Why does the Legendre transform of ln Z give the one-particle irreducible vertices for fermions?

I am treating a one-band model of a two-dimensional semiconductor channel in the Matsubara formalism: a square lattice with hopping t and a weak on-site repulsion U. I can generate connected Green's functions from ln Z[η̄, η]. Why is the Hessian of its Legendre transform Γ[φ̄, φ] inverse to the Hessian of ln Z? How does that lead to Dyson's equation and to a four-point vertex with four full legs, and where do the Grassmann signs go? I would like two independent derivations and the assumptions behind each.

Answer

Conventions

Set ħ = 1 and β = 1/(kB T). A label 1, 2, … stands for site, spin and imaginary time, and repeated labels are summed. Take finitely many sites and time slices, so that the Grassmann algebra is finite. The action is

S = S₀ + V,   S₀ = −ψ̄G₀⁻¹ψ,   V = ¼ v₁₂,₃₄ ψ̄₁ψ̄₂ψ₄ψ₃.

In the limit of continuous time G₀⁻¹ = iωₙ − ξ(k), with ωₙ = (2n + 1)π/β and ξ(k) = −2t(cos kx + cos ky) − μ for unit lattice constant. In an equal-time product ψ̄ counts as later than ψ.

The antisymmetrised interaction v changes sign under 1 ↔ 2 and under 3 ↔ 4. In the channel model, whose t and U are assumed parameters, v is local in space and time. Its nonzero spin components are v(↑↓,↑↓) = U and those that follow by antisymmetry.

Define

Z[η̄, η] = ∫ dψ̄ dψ exp(−S + η̄ψ + ψ̄η),   W = ln Z,

and, at zero sources,

G₁₂ = −⟨ψ₁ψ̄₂⟩,
C₁₂,₃₄ = ⟨ψ₁ψ₂ψ̄₄ψ̄₃⟩ − G₁₃G₂₄ + G₁₄G₂₃.

C is the connected four-point function. Write Z₀ for Z at v = 0 and zero sources. Since S conserves particle number, each term of W contains as many η̄ as η, and expanding the exponential gives

W = W[0] − η̄Gη + ¼ C₁₂,₃₄ η̄₁η̄₂η₄η₃ + ….   (1)

To treat both fields at once, put Ψ = (ψ, ψ̄) and J = (η̄, −η), with components i, j, l. The source term becomes JΨ = JᵢΨᵢ, and S₀ = ½ΨKΨ with an antisymmetric matrix K. Its inverse D = K⁻¹ is the free covariance ⟨ΨᵢΨⱼ⟩₀, whose ψψ̄ block is −G₀.

Derivatives act from the left. The symbol ∂ᵢ means ∂/∂Jᵢ on W and ∂/∂Φᵢ on a functional of the average field Φ = (φ, φ̄). The transform is

Φᵢ = ∂ᵢW = ⟨Ψᵢ⟩,   Γ[Φ] = JΦ − W = η̄φ + φ̄η − W.   (2)

Grassmann Hessians are antisymmetric, so the order of derivatives has to be fixed:

W″ᵢⱼ = ∂ᵢ∂ⱼW = ⟨ΨᵢΨⱼ⟩ − ΦᵢΦⱼ,   Γ″ᵢⱼ = ∂ⱼ∂ᵢΓ.

Other functionals of Φ follow the order used for Γ. The entries of these matrices are even and commute.

A line of a diagram is a bridge if cutting it disconnects the diagram. A connected diagram without a bridge is one-particle irreducible (1PI).

The result

At zero or nonzero sources,

W″Γ″ = 1.   (3)

The expansion of Γ is

Γ = −W[0] − φ̄G⁻¹φ + ¼ F₁₂,₃₄ φ̄₁φ̄₂φ₄φ₃ + …,
G⁻¹ = G₀⁻¹ − Σ,   (4)

so the two-point vertex ∂²Γ/∂φ̄₁∂φ₂, with the φ derivative acting first, is (G⁻¹)₁₂. The four-point vertex F satisfies

C₁₂,₃₄ = −G₁₅G₂₆ F₅₆,₇₈ G₇₃G₈₄.   (5)

Σ and F are sums of 1PI diagrams without external lines, and they begin with

Σ₁₃ = v₁₂,₃₄(G₀)₄₂ + O(v²),   F = v + O(v²).   (6)

Route 1: differentiating the transform

Step 1: the Hessians. By (1), the relation between sources and fields begins with

φ = −Gη + …,   φ̄ = −η̄G + ….   (7)

If G is invertible, iteration solves this for J[Φ], and it terminates because the algebra is finite. In a variation of (2), δW = δJᵢΦᵢ cancels the term containing δJ and leaves δΓ = JᵢδΦᵢ = −δΦᵢJᵢ. Hence

∂ᵢΓ = −Jᵢ.   (8)

Varying Φⱼ = ∂ⱼW gives δΦⱼ = δJᵢW″ᵢⱼ. Varying (8) gives δJₗ = −δΦⱼ∂ⱼ∂ₗΓ = δΦⱼΓ″ⱼₗ. Together they say δJₗ = δJᵢW″ᵢⱼΓ″ⱼₗ for arbitrary δJ, which is (3).

Step 2: the vertices. Let superscripts count powers of the fields, and write J = J⁽¹⁾ + J⁽³⁾ + …. By (7), J⁽¹⁾ corresponds to η = −G⁻¹φ and η̄ = −φ̄G⁻¹. The quadratic part of (2) is then

Γ⁽²⁾ = −2φ̄G⁻¹φ + φ̄G⁻¹φ = −φ̄G⁻¹φ.

At fixed Φ, the expression JΦ − W⁽²⁾[J] is stationary at J⁽¹⁾. The correction J⁽³⁾ therefore enters it quadratically, at sixth order in Φ, and the quartic part is

Γ⁽⁴⁾ = −W⁽⁴⁾[J⁽¹⁾].

Thus F is −C with a factor G⁻¹ on each leg, the four minus signs of J⁽¹⁾ cancelling. Multiplying each leg by G gives (5).

Now separate the interaction part Λ by

Γ = −ln Z₀ + S₀[Φ] + Λ[Φ],   (9)

and write the quadratic part of Λ as φ̄Σφ. Comparison with Γ⁽²⁾ gives G⁻¹ = G₀⁻¹ − Σ, which completes (4).

Step 3: first order. Equation (2) says exp(−Γ) = ∫ dΨ exp(−S + J(Ψ − Φ)). Substitute Ψ = Φ + χ and use J = −KΦ − ∂Λ from (8) and (9). The term of S₀ linear in χ cancels, leaving

exp(−Λ[Φ]) = ⟨exp(−V[Φ + χ] + χᵢ∂ᵢΛ)⟩₀,   (10)

where χ is Gaussian with zero mean and covariance D. Since Λ vanishes at v = 0, its first-order part is ⟨V[Φ + χ]⟩₀. The uncontracted term V[Φ] gives F = v. A single contraction, ⟨ψ̄₂ψ₄⟩₀ = (G₀)₄₂, can be placed in four ways. They are equal by antisymmetry and cancel the ¼, which gives Σ in (6).

Step 4: irreducibility. Replace K by K/s, so that each free line carries a factor s. Equation (10) fixes Λ order by order in s, starting from Λ = V at s = 0, where χ has zero covariance. The cancellation of δJ that led to (8) also gives

∂Γ/∂s at fixed Φ = −∂W/∂s at fixed J = −Kᵢⱼ(ΦᵢΦⱼ + W″ᵢⱼ)/(2s²).

Subtracting the derivatives of the first two terms of (9), and using antisymmetry, leaves ∂Λ/∂s = Tr[K(W″ − sD)]/(2s²). By (3), W″ = (K/s + Λ″)⁻¹, so

∂Λ/∂s = −½ Tr[DΛ″(1 + sDΛ″)⁻¹].   (11)

Expanded in powers of DΛ″, the right side is a sum of closed rings of factors Λ″ joined by free lines. If these factors are 1PI, so is the ring, because each new line lies on a loop. Each order in s follows from lower orders through (11), and the starting term V is 1PI. By induction Λ is 1PI to all orders, and so are its coefficients Σ and F.

Route 2: counting trees

This route starts from the 1PI diagrams and arrives at the Legendre transform.

Step 1: the building blocks. By Wick's theorem and the linked-cluster theorem, W − ln Z₀ is the sum of connected diagrams made of lines D, four-leg vertices −V and one-leg vertices JΨ. Both kinds of vertex are even, so they can be reordered without signs. Count diagrams with labelled vertices and the factorials of the exponential series, which supplies the symmetry factors.

Define −L[Φ] as the sum of all 1PI diagrams made of vertices −V, with a field Φ on each uncontracted leg. In this route Σ and F are defined by

L = L[0] + φ̄Σφ + ¼ F₁₂,₃₄ φ̄₁φ̄₂φ₄φ₃ + ….

The one-vertex diagram with four free legs gives F = v. Closing one ψ̄ leg onto one ψ leg, in four equivalent ways, gives Σ₁₃ = v₁₂,₃₄(G₀)₄₂. All other contributions have at least two vertices, so (6) holds.

Step 2: the tree. Cut every bridge of a connected diagram. Each remaining piece is a source or a 1PI block; call it a node. The nodes and bridges form a tree, since a bridge cannot lie on a loop. This decomposition is unique, and the nodes are generated by

N[Φ] = JΦ − L[Φ].

The average Φ = ⟨Ψ⟩ is the sum of all trees with one open end. In such a tree the first line leads to a node, and each further leg of that node carries another such tree. Therefore

Φᵢ = Dᵢⱼ∂ⱼN,   or   ∂N = KΦ.   (12)

Step 3: two ways of marking. Sum all closed trees with one node marked, so that a tree is counted once for each of its nodes. Every leg of the marked node carries the full sum Φ, so the total is N[Φ].

Next sum all closed trees with one bridge marked. Each end of that bridge carries ∂N, and the two ends are interchangeable. By (12) the total is

½⟨(Ψᵢ∂ᵢN)(Ψⱼ∂ⱼN)⟩₀ = −½ ∂ᵢN Dᵢⱼ ∂ⱼN = ½ΦKΦ = S₀[Φ].

A tree has one more node than it has bridges. The difference of the two sums therefore counts every diagram once:

W − ln Z₀ = JΦ − L[Φ] − S₀[Φ].

Rearranged, this reads

JΦ − W = −ln Z₀ + S₀[Φ] + L[Φ].   (13)

The left side is Γ. The Legendre transform thus consists of a constant, the free action and the 1PI sum L.

Step 4: two open ends. W″ is the sum of trees with two open ends, which are joined by a unique path. Each node on the path has two legs along it and Φ on its other legs, so it contributes −L″. Summing over the length of the path gives

W″ = D − DL″D + DL″DL″D − … = (K + L″)⁻¹.

By (13), K + L″ = Γ″, which proves (3). At zero sources the ψψ̄ block of the series is

G = G₀ + G₀ΣG₀ + G₀ΣG₀ΣG₀ + … = (G₀⁻¹ − Σ)⁻¹.

Inserting this in (13) gives (4).

Step 5: four sources. A block has an even number d of legs, because each vertex supplies four and each internal line uses two. In a tree whose leaves are four sources, the count of nodes and bridges gives a sum of d − 2 over the blocks equal to 2. There is thus one block with four legs, and all others have two.

The two-leg blocks form chains on the four branches, and each chain sums to G. The quartic part of W is therefore −¼F₁₂,₃₄ φ̄₁φ̄₂φ₄φ₃ evaluated at φ = −Gη and φ̄ = −η̄G. Comparison with (1) gives (5).

The channel model and a check of the sign

To first order in U, (6) gives Σ = U⟨n↓⟩₀ for an up-spin electron. The local vertex is U for (↑↓,↑↓), −U for (↑↓,↓↑) and zero for four equal spins.

At t = 0 each site is an isolated level ξ = −μ. At equal times the (↑↓,↑↓) component of C is ⟨n↑n↓⟩ − ⟨n↑⟩⟨n↓⟩. With y = exp(−βξ) and w = exp(−βU), the trace over the four states of the site gives

C = y²(w − 1)/(1 + 2y + y²w)².   (14)

Put f = y/(1 + y). For 0 < τ < β the free propagators are G₀(τ) = −(1 − f)exp(−ξτ) and G₀(−τ) = f exp(ξτ). To first order, (5) and (6) give

C = −U ∫ dτ [G₀(τ)G₀(−τ)]² = −βU f²(1 − f)²,   (15)

with the integral running from 0 to β. This is the term of (14) linear in U. At 300 K, with assumed model values ξ = 20 meV and U = 2 meV, (14) gives −0.00353 and (15) gives −0.00361.

Up to what U does the first-order vertex describe the isolated site? The plot shows C from (14) and from (15) against U, at fixed T = 300 K and ξ = 20 meV. The two agree while U is small compared with kB T = 25.9 meV; at larger U, (15) keeps falling linearly, whereas (14) levels off towards −y²/(1 + 2y)² = −0.0576 as double occupancy is suppressed.

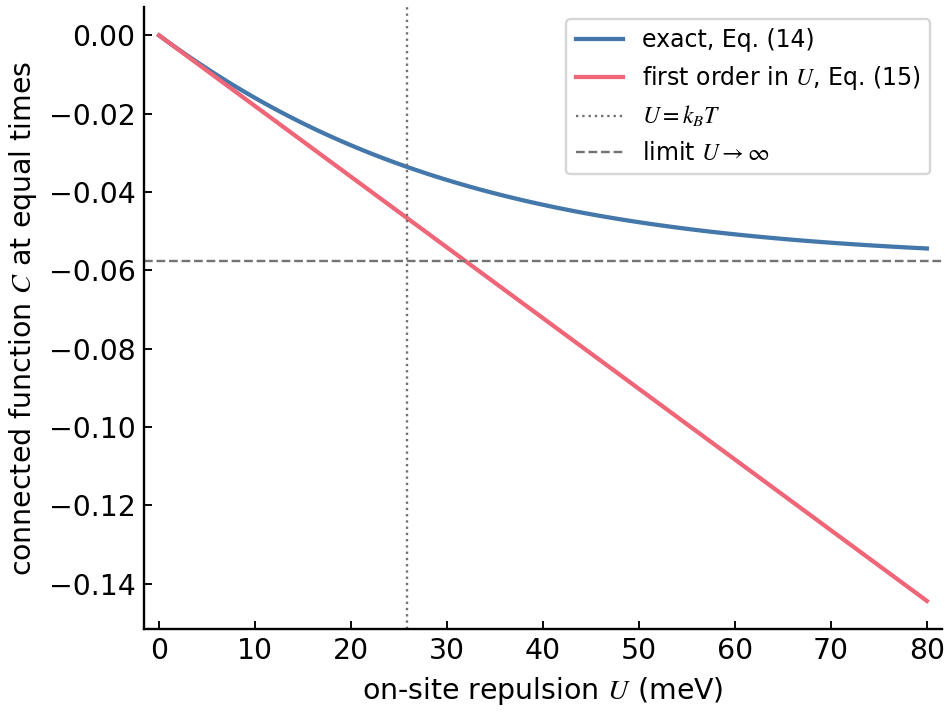

What each route assumes

Both routes use a finite Grassmann algebra, an invertible G₀ and an even action that conserves particle number. Evenness removes vertices with an odd number of legs, which is why (5) has a single term. Number conservation removes ⟨ψψ⟩ and ⟨ψ̄ψ̄⟩ at zero sources, so the legs are ordinary propagators G. Neither route uses the form of ξ(k) or the locality of v. Passing to continuous time or an infinite lattice adds the premise that G, Σ, C and F have limits.

Route 1 needs Z[0] ≠ 0 and an invertible G. Its first two steps make no expansion in v, so (3), (4) and (5) hold at any coupling that meets these two conditions, with Σ and F defined as coefficients of Γ. Power series enter with (6) and with the proof of irreducibility.

Route 2 needs Wick's theorem for the free action and the linked-cluster theorem. It defines Σ and F by diagrams and proves (3) to (6) as identities between power series in v. Invertibility of G needs no separate premise there, since its series starts with G₀. In the finite algebra Z is a polynomial in U, so G, C, Σ and F are rational functions of U that are regular at U = 0. Their series therefore converge in a disc around U = 0, and in that disc the two routes define the same Σ and F.